# Dissociative attachment: the O'Malley–Bardsley formula and its isotope effect

## Statement

In dissociative attachment, $e^-+AB\to AB^{-*}\to A+B^-$, an electron is captured into a temporary anion whose nuclei separate unless the electron is emitted first.

Let the electron have energy $E=\hbar^2k^2/2m_e$. The molecule has reduced mass $\mu$ and a potential curve $V_0(R)$, whose minimum at $R_0$ is the zero of energy. It starts in the real vibrational state $\chi_v(R)$ of energy $W_v$, normalised by $\int\chi_v^2\,dR=1$. The total energy is $W=E+W_v$.

The anion has the potential curve $V(R)$, with limit $V_\infty$ at large $R$, and the full width $\Gamma(R)$, so that it emits the electron at the rate $\Gamma/\hbar$. The curve $V$ lies above $V_0$ for $R<R_c$ and below it for $R>R_c$. The turning point $R_E<R_c$, the force $F$ at that point and the nuclear speed $u$ are defined by

$$V(R_E)=W,\qquad F=-V'(R_E)>0,\qquad u(R)=\sqrt{2[W-V(R)]/\mu}.$$

Thus $F$ refers to the slope of the anion curve itself, and not to that of the difference $V-V_0$.

**Cross section.** Under premises P1–P5 below, for $E$ above the threshold $E_{\rm th}=V_\infty-W_v$,

$$\sigma_{\rm DA}=\sigma_{\rm cap}\,e^{-\rho},\qquad \sigma_{\rm cap}=\frac{2\pi^2}{k^2}\,g\,\frac{\Gamma(R_E)\,\chi_v(R_E)^2}{F},\tag{1}$$

$$\rho=\int_{R_E}^{R_c}\frac{\Gamma(R)\,dR}{\hbar\,u(R)}.\tag{2}$$

Here $g$ is a statistical weight, $\sigma_{\rm cap}$ is the capture factor and $e^{-\rho}$ is the survival factor. Below threshold the cross section vanishes by energy conservation.

**Gaussian profile.** Let $\chi_0$ be a harmonic ground state of frequency $\omega$ and length $a=\sqrt{\hbar/\mu\omega}$, and let $V$ be linear across it. Then

$$\sigma_{\rm cap}=\frac{2\pi^{3/2}g\,\Gamma(R_E)}{k^2Fa}\exp\!\left[-\frac{(E-E_p)^2}{F^2a^2}\right],\qquad E_p=V(R_0)-\tfrac12\hbar\omega.\tag{3}$$

**Isotope effect.** Under the further premise P6, $\rho\propto\sqrt\mu$ at fixed total energy $W$. For two isotopologues in their ground states at the same $W$, with $r=\sqrt{\mu_2/\mu_1}$ and $x_E=R_E-R_0$,

$$\frac{\sigma_2}{\sigma_1}=\frac{E_1}{E_2}\,\sqrt r\,\exp\!\left[-(r-1)\left(\rho_1+\frac{x_E^2}{a_1^2}\right)\right],\tag{4}$$

where $E_i=W-\tfrac12\hbar\omega_i$ are the two electron energies.

## Premises

**P1. One resonance.** A discrete electronic state $\phi_d$ is coupled to a continuum $\phi_\varepsilon$, which describes the neutral molecule plus an electron of energy $\varepsilon$ in one partial wave. The nuclear kinetic energy does not act on these electronic states. The cross section counts all dissociation along $V$, whichever nucleus carries the charge away.

**P2. No rotation.** The molecular axis is fixed during the collision and randomly oriented. The target is orbitally nondegenerate, spins are unpolarised, and total spin is conserved.

**P3. Locality.** In the coupling between $\phi_d$ and the continuum, the energy of the captured or emitted electron may be replaced by the vertical energy $\varepsilon_r(R)=V(R)-V_0(R)$.

**P4. Semiclassical escape.** There is a single turning point, and $R=0$ lies deep in the forbidden region. Beyond the neighbourhood of the turning point the local nuclear wave number $K$ satisfies $|dK/dR|\ll|K|^2$, so the outgoing wave is not reflected. The nuclear phase may be expanded to first order in $\Gamma$.

**P5. Localised capture.** In the capture integral, $V$ may be replaced by its tangent at $R_E$ and $\Gamma$ by $\Gamma(R_E)$. The function $\chi_v$ is analytic and varies little over the two lengths

$$\ell=\left(\frac{\hbar^2}{2\mu F}\right)^{1/3},\qquad \eta=\frac{\Gamma(R_E)}{2F}.$$

**P6. Isotopic substitution.** The functions $V_0$, $V$, $\Gamma$ and the weight $g$ do not depend on the nuclear masses. The initial state is the harmonic ground state of the well $V_0$.

## Proof

### 1. The equation for the nuclei

Take the continuum orthogonal to $\phi_d$ and normalised to $\delta(\varepsilon-\varepsilon')$. The electronic Hamiltonian has the matrix elements

$$\langle\phi_d|H_{\rm el}|\phi_d\rangle=V_d(R),\qquad \langle\phi_d|H_{\rm el}|\phi_\varepsilon\rangle=U_\varepsilon(R),$$

$$\langle\phi_\varepsilon|H_{\rm el}|\phi_{\varepsilon'}\rangle=[V_0(R)+\varepsilon]\,\delta(\varepsilon-\varepsilon'),$$

with phases chosen so that $U_\varepsilon$ is real. Expand the state of the whole system as

$$\Psi=\xi(R)\,\phi_d+\sum_n\int d\varepsilon\;c_n(\varepsilon)\,\chi_n(R)\,\phi_\varepsilon ,$$

where the sum runs over the complete set of nuclear states of $V_0$, the unbound ones included. Write $T=-(\hbar^2/2\mu)\,d^2/dR^2$. By P1 and P2, projection of the Schrödinger equation on $\phi_d$ and on $\chi_n\phi_\varepsilon$ gives

$$(W-T-V_d)\,\xi=\sum_n\int d\varepsilon\;U_\varepsilon\,\chi_n\,c_n(\varepsilon),$$

$$(W-W_n-\varepsilon)\,c_n(\varepsilon)=\langle\chi_n|U_\varepsilon\,\xi\rangle .$$

The solution of the second equation with an electron incident on the state $v$, and outgoing electrons otherwise, is

$$c_n(\varepsilon)=\delta_{nv}\,\delta(\varepsilon-E)+\frac{\langle\chi_n|U_\varepsilon\,\xi\rangle}{W-W_n-\varepsilon+i0}.$$

Insertion into the first equation yields

$$(W-T-V_d)\,\xi-\sum_n\int d\varepsilon\,\frac{U_\varepsilon\,\chi_n\,\langle\chi_n|U_\varepsilon\,\xi\rangle}{W-W_n-\varepsilon+i0}=U_E\,\chi_v .$$

The quantity $W-W_n$ is the energy of an electron that leaves the molecule in state $n$. By P3 it is replaced by $\varepsilon_r(R)$. The denominator then no longer depends on $n$, and closure, $\sum_n\chi_n(R)\chi_n(R')=\delta(R-R')$, turns the sum into $\xi(R)$ times

$$\int_0^\infty\frac{U_\varepsilon(R)^2\,d\varepsilon}{\varepsilon_r-\varepsilon+i0}=\Delta(R)-\frac i2\Gamma(R),\qquad \Gamma=2\pi\,U_{\varepsilon_r}^2 .$$

This is the Sokhotski–Plemelj formula, with $\Delta$ the principal value. The anion curve is defined self-consistently by $V=V_d+\Delta$. For $R>R_c$ the energy $\varepsilon_r$ is negative, the pole lies outside the range of integration, and $\Gamma=0$.

By P3 the entrance amplitude $U_E$ likewise becomes $\sqrt{\Gamma/2\pi}$. The nuclei therefore obey

$$\left(W-T-V+\tfrac i2\Gamma\right)\xi=s(R),\qquad s=\sqrt{\frac{\Gamma}{2\pi}}\;\chi_v ,\tag{5}$$

with $\xi$ regular at the origin and purely outgoing at large $R$.

### 2. From the nuclear flux to the cross section

An energy-normalised electron wave of speed $u_e=\hbar k/m_e$ has the asymptotic radial form $\sqrt{2/\pi\hbar u_e}\,\sin(kr_e+\delta_l)/r_e$, where $r_e$ is the electron's distance and $\delta_l$ a phase. Its incoming half carries the flux

$$u_e\cdot\frac14\cdot\frac{2}{\pi\hbar u_e}=\frac1{2\pi\hbar}.$$

If $\xi$ carries the outgoing flux $J$, an electron arriving in this partial wave thus causes dissociation with probability $P=2\pi\hbar J$.

A plane wave of unit amplitude contains the partial wave $(l,m)$ with the coefficient $4\pi i^l\,Y_{lm}^*(\hat{\mathbf k})\,j_l(kr_e)$. The incoming half of $j_l$ has modulus $1/(2kr_e)$ at large distance. The incoming flux in that wave, divided by the incident current density $u_e$, is therefore $4\pi^2|Y_{lm}(\hat{\mathbf k})|^2/k^2$. The orientational average of $|Y_{lm}|^2$ is $1/4\pi$, which leaves the area $\pi/k^2$.

A target of spin $S_0$ and an electron have $2(2S_0+1)$ equally likely spin states, of which $2S_r+1$ belong to the spin $S_r$ of the resonance. If the resonance has $d$ equivalent orbital components, each fed by its own partial wave, their contributions add. Hence

$$\sigma_{\rm DA}=g\,\frac{\pi}{k^2}\,2\pi\hbar J,\qquad g=\frac{d\,(2S_r+1)}{2(2S_0+1)}.\tag{6}$$

### 3. The outgoing flux

Equation (5) can be written

$$\xi''+K^2\xi=\frac{2\mu}{\hbar^2}\,s,\qquad K^2=\frac{2\mu}{\hbar^2}\left(W-V+\tfrac i2\Gamma\right),$$

with $\operatorname{Re}K>0$ in the allowed region. Let $\psi$ be the regular solution of the homogeneous equation and $f$ the outgoing one. Their Wronskian $w=\psi f'-\psi'f$ is constant. The function $\psi(R_<)f(R_>)/w$, where $R_<$ and $R_>$ are the smaller and larger of $R$ and $R'$, meets both boundary conditions and has a unit jump of slope at $R=R'$. It is therefore the Green function. Since the source vanishes beyond $R_c$,

$$\xi(R)=\frac{2\mu}{\hbar^2}\,\frac{f(R)}{w}\int\psi\,s\,dR'\qquad(R>R_c).\tag{7}$$

Let $z$ be the complex turning point, $K(z)=0$, which tends to $R_E$ as $\Gamma\to0$. By P4 the two solutions have, beyond its neighbourhood, the WKB forms

$$\psi=\frac{N}{\sqrt K}\sin\!\left(\Phi+\frac\pi4\right),\qquad f=\frac1{\sqrt K}\,e^{i(\Phi+\pi/4)},\qquad \Phi=\int_z^RK\,dR'.$$

Step 4 confirms the phase $\pi/4$ in $\psi$. The constant $N$ cancels in (7), and we choose $N^2=2\mu/\pi\hbar^2$. In the Wronskian the terms containing the derivative of $K^{-1/2}$ cancel. With $\theta=\Phi+\pi/4$ there remains

$$w=N\,(i\sin\theta-\cos\theta)\,e^{i\theta}=-N .$$

Beyond $R_c$ the wave number is real, $\operatorname{Im}\Phi$ is constant, and $J=(\hbar K/\mu)|\xi|^2$. Equation (7) gives

$$J=\frac\hbar\mu\left(\frac{2\mu}{\hbar^2}\right)^2\frac{e^{-2\operatorname{Im}\Phi}}{N^2}\left|\int\psi s\,dR\right|^2=\frac{2\pi}{\hbar}\,e^{-2\operatorname{Im}\Phi}\left|\int\psi s\,dR\right|^2 .$$

Insert this into (6), and take $\sqrt{\Gamma/2\pi}$ out of the integral at $R_E$, as P5 allows:

$$\sigma_{\rm DA}=\frac{2\pi^2}{k^2}\,g\,\Gamma(R_E)\,|M|^2\,e^{-2\operatorname{Im}\Phi},\qquad M=\int\psi\,\chi_v\,dR.\tag{8}$$

### 4. The capture integral

By P5, near the turning point

$$W-V+\tfrac i2\Gamma=F\,(R-z),\qquad z=R_E-i\eta ,$$

so that $K^2=(R-z)/\ell^3$. The homogeneous equation is then Airy's equation, and the solution that decays into the forbidden region is

$$\psi=\frac1{\ell\sqrt F}\operatorname{Ai}\!\left(\frac{z-R}{\ell}\right).$$

To check its phase and normalisation, put $t=(R-z)/\ell$, which gives $K=\sqrt t/\ell$ and $\Phi=\tfrac23t^{3/2}$. For large $t$,

$$\operatorname{Ai}(-t)\simeq\pi^{-1/2}\,t^{-1/4}\sin\!\left(\tfrac23t^{3/2}+\tfrac\pi4\right).$$

This reproduces the WKB form of step 3 with $N^2=1/(\pi F\ell^3)=2\mu/\pi\hbar^2$, as required.

The integral $M$ is now a convolution of $\chi_v$ with the kernel

$$\frac1\ell\operatorname{Ai}\!\left(\frac x\ell\right)=\int_{-\infty}^{\infty}\frac{dp}{2\pi}\;e^{ipx+i\ell^3p^3/3}.$$

The convolution multiplies the Fourier transform of $\chi_v$ by $e^{i\ell^3p^3/3}$. Since $p$ acts as $-i\,d/dz$, the factor $ip^3$ acts as $-d^3/dz^3$. Expansion in $\ell^3$ gives, for real $z$ and by continuation for complex $z$,

$$M=\frac1{\sqrt F}\left[\chi_v(z)-\frac{\ell^3}{3}\,\chi_v'''(z)+\dots\right].$$

By P5 the terms in $\ell$ are dropped and $\chi_v(R_E-i\eta)$ is replaced by $\chi_v(R_E)$. Therefore

$$|M|^2=\frac{\chi_v(R_E)^2}{F}.\tag{9}$$

Because $|dR_E/dE|=1/F$, this is the probability density of the bond length, mapped onto the energy axis by the anion curve.

### 5. The survival exponent

Replace $\Gamma$ by $\lambda\Gamma$ and differentiate $\Phi$ with respect to $\lambda$. The lower limit $z$ moves with $\lambda$, but its motion contributes nothing because $K(z)=0$. From the definition of $K^2$,

$$\frac{\partial K}{\partial\lambda}=\frac{i\mu\Gamma}{2\hbar^2K}.$$

At $\lambda=0$ the phase is real, $z=R_E$, and $\hbar K=\mu u$. To first order in $\Gamma$ (P4), and for $R>R_c$, it follows that

$$2\operatorname{Im}\Phi=\int_{R_E}^{R_c}\frac{\Gamma\,dR}{\hbar u}=\rho .\tag{10}$$

The integral converges at $R_E$, where $u\propto(R-R_E)^{1/2}$. The expansion is made in the phase and not in its exponential, so $\rho$ need not be small. Since $dR/u$ is the element of time on the classical path, $e^{-\rho}$ is the probability that a state decaying at the rate $\Gamma/\hbar$ lasts from $R_E$ to $R_c$.

Insertion of (9) and (10) into (8) proves (1) and (2).

### 6. The Gaussian profile

The harmonic ground state has $W_0=\tfrac12\hbar\omega$ and

$$\chi_0(R)^2=\frac1{\sqrt\pi\,a}\exp\!\left[-\frac{(R-R_0)^2}{a^2}\right].\tag{11}$$

For a linear curve $V=V(R_0)-F(R-R_0)$, the condition $V(R_E)=E+\tfrac12\hbar\omega$ gives $x_E=-(E-E_p)/F$. Substitution into (1) proves (3). The Gaussian has the full width at half maximum $2\sqrt{\ln2}\,Fa$, and it is multiplied by the energy-dependent factor $\Gamma(R_E)/k^2$.

If $E_p>E_{\rm th}$, the centre of the Gaussian lies in the open channel. If $E_p<E_{\rm th}$, the centre is cut off: the Gaussian factor sets in with a step at threshold and decreases from there.

For this state the integral $M$ on the tangent curve can be evaluated without expanding in $\ell$ and $\eta$. Put $q=\ell p$, $b=a^2/2\ell^2$ and $X=(x_E-i\eta)/\ell$. The Fourier transform of $\chi_0$ is proportional to $e^{-bq^2}$, and

$$M=\frac{(\pi a^2)^{-1/4}}{\sqrt F}\,\frac{\sqrt{2\pi}\,a}{\ell}\int\frac{dq}{2\pi}\,e^{iqX+iq^3/3-bq^2}.$$

The shift $q\to q-ib$ removes the quadratic term, and the integral becomes $e^{bX+2b^3/3}\operatorname{Ai}(X+b^2)$. The ratio of the resulting $|M|^2$ to the value (9) is

$$C=\frac{2\pi a^2}{\ell^2}\,e^{x_E^2/a^2}\left|e^{bX+2b^3/3}\operatorname{Ai}(X+b^2)\right|^2 .\tag{12}$$

### 7. The isotope effect

By P6, isotopologues at the same total energy $W$ share $R_E$, $R_c$, $F$ and $\Gamma(R_E)$. Writing out the speed in (2) gives

$$\rho=\frac{\sqrt\mu}{\hbar}\int_{R_E}^{R_c}\frac{\Gamma\,dR}{\sqrt{2(W-V)}} .$$

The integral contains no mass, so $\rho_2=r\rho_1$.

Equal $W$ means equal kinetic energy of the fragments, $E_f=W-V_\infty=E-E_{\rm th}$. The comparison is thus made at equal distances above the respective thresholds, and the electron energies differ by the difference of the zero-point energies.

The force constant $\mu\omega^2$ is common to both molecules. Hence $\omega_2=\omega_1/r$ and $a_2^2=a_1^2/r$, and the width of the Gaussian in (3) scales as $\mu^{-1/4}$. By (11),

$$\frac{\chi_{0,2}(R_E)^2}{\chi_{0,1}(R_E)^2}=\sqrt r\,\exp\!\left[-(r-1)\frac{x_E^2}{a_1^2}\right].$$

The factor $1/k^2$ contributes $E_1/E_2$, and survival contributes $e^{-(r-1)\rho_1}$. The product of the three factors is (4). This argument does not require $V$ to be linear between $R_E$ and $R_0$.

For $r>1$ we have $E_2>E_1$ and $\sqrt r<e^{(r-1)/2}$. The heavier molecule therefore has the smaller cross section whenever $\rho_1+x_E^2/a_1^2\ge\tfrac12$.

## Illustration: a threshold peak with the masses of H₂, HD and D₂

Take the atomic masses 1.008 amu and 2.014 amu, and a threshold of 3.75 eV for H₂. With $y=e^{-\beta(R-R_0)}$, define the model curves

$$V_0=D(1-y)^2,\qquad V=V_\infty+Dy^2-2By,$$

and let $\Gamma=\gamma\,(V-V_0)$ for $R<R_c$. The assumed parameters are $D$ = 5 eV, $B$ = 3 eV, $\beta$ = 2 Å⁻¹ and $\gamma$ = 0.2. A singlet target and a nondegenerate doublet resonance are also assumed, so $g=1$. All the results below are those of this model, not of the real molecules.

The curvature of $V_0$ gives $\omega=\beta\sqrt{2D/\mu}$. The H₂ threshold then fixes $V_\infty=E_{\rm th}+\tfrac12\hbar\omega$ = 4.04 eV. The vertical energy is

$$V-V_0=2(D-B)(y-y_c),\qquad y_c=\frac{D-V_\infty}{2(D-B)},$$

so the curves cross at $R_c-R_0$ = 0.713 Å.

The nuclear kinetic energy factorises as

$$W-V=D(y_+-y)(y-y_-),\qquad y_\pm=\frac{B\pm\sqrt{B^2+DE_f}}{D}.$$

The turning point is at $y_+$, so $x_E=-(\ln y_+)/\beta$ and $F=2\beta y_+(Dy_+-B)$. With $dR=-dy/(\beta y)$, equation (2) becomes

$$\rho=\frac{2\gamma(D-B)}{\hbar\omega}\int_{y_c}^{y_+}\frac{(y-y_c)\,dy}{y\sqrt{(y_+-y)(y-y_-)}}.\tag{13}$$

Threshold values here mean the limit of formula (1) as $E_f\to0$ from above; the formula describes the solution of (5) at those $E_f$ for which P4 and P5 hold. In this limit $y_-=0$ and $y_+=2B/D$. The substitution $y=y_+\cos^2\vartheta$ turns the integral in (13) into $2\int_0^{\vartheta_c}(1-y_c/y)\,d\vartheta$, and

$$\rho_{\rm th}=\frac{4\gamma(D-B)}{\hbar\omega}\,(\vartheta_c-\sin\vartheta_c\cos\vartheta_c),\qquad \cos^2\vartheta_c=\frac{y_c}{y_+}.$$

At threshold all three molecules have $x_E$ = −0.0912 Å, $F$ = 14.4 eV/Å, $\Gamma(R_E)$ = 0.768 eV and $\eta$ = 0.0267 Å. Equations (1), (11) and (12) give the following values.

| Quantity | H₂ | HD | D₂ |
|---|---|---|---|
| $\mu$ (amu) | 0.5040 | 0.6718 | 1.007 |
| $\hbar\omega$ (eV) | 0.576 | 0.499 | 0.407 |
| $E_{\rm th}$ (eV) | 3.75 | 3.79 | 3.83 |
| $a$ (Å) | 0.120 | 0.112 | 0.101 |
| $\ell$ (Å) | 0.0660 | 0.0600 | 0.0524 |
| $\sigma_{\rm cap}$ (cm²) | 2.82 × 10⁻¹⁶ | 2.75 × 10⁻¹⁶ | 2.59 × 10⁻¹⁶ |
| $\rho_{\rm th}$ | 1.96 | 2.27 | 2.77 |
| $e^{-\rho_{\rm th}}$ | 0.141 | 0.104 | 0.0625 |
| $\sigma_{\rm DA}$ (cm²) | 3.97 × 10⁻¹⁷ | 2.85 × 10⁻¹⁷ | 1.61 × 10⁻¹⁷ |
| Ratio to H₂ | 1 | 0.718 | 0.407 |
| $C$ | 1.29 | 1.30 | 1.32 |

The listed cross sections do not include $C$. Keeping $\ell$ and $\eta$ finite in the capture integral would multiply each by its $C$, and the ratio of D₂ to H₂ by 1.03.

For H₂, $E_p$ = 2.75 eV lies below the threshold. The turning point is already inside $R_0$ when the channel opens, and it moves further inward as $E$ rises, so $\chi_0(R_E)^2$ decreases. Equations (1) and (13) show the resulting threshold peak: the cross section falls from its tabulated value to 2.00 × 10⁻¹⁷ cm² at $E_f$ = 0.5 eV and to 1.00 × 10⁻¹⁷ cm² at $E_f$ = 1 eV.

For D₂ relative to H₂, $r$ = 1.414. The three factors in (4) are 0.978 from $1/k^2$, 0.936 from the vibrational density and 0.444 from survival. Their product is 0.407, and the largest part of this reduction comes from the longer time that the heavier nuclei take to reach $R_c$.

The figure compares $\sigma_{\rm DA}$ for the three molecules with the capture factors $\sigma_{\rm cap}$ of H₂ and D₂ at equal fragment energy $E_f$, from (1) and (13) with the same model curves and width for all. At threshold the two capture factors nearly coincide, and it is mainly survival that separates the cross sections. As $E_f$ rises all the curves fall and the isotope effect grows, because the turning point moves into the tail of $\chi_0^2$, which is narrower for the heavier molecule.

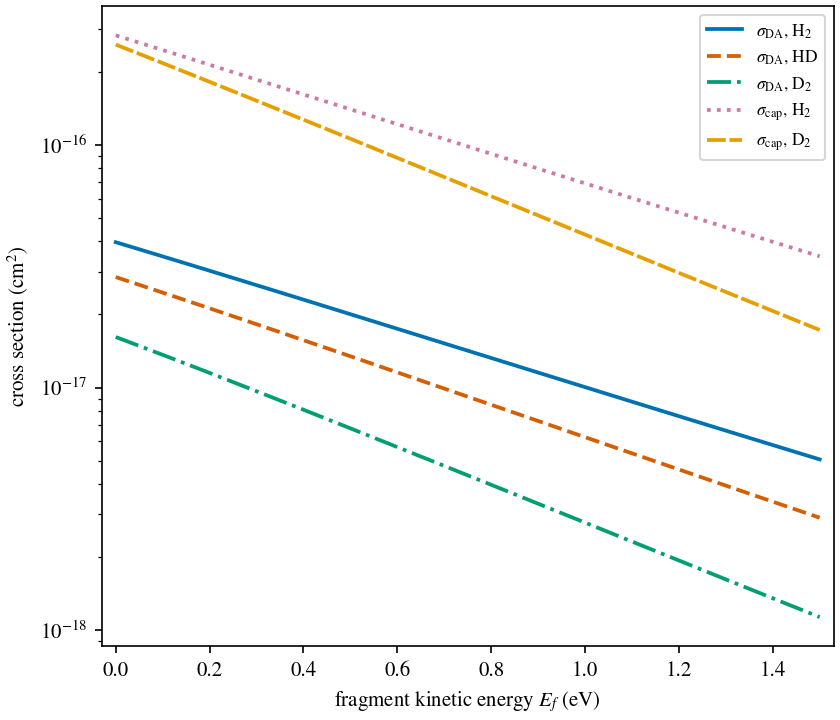

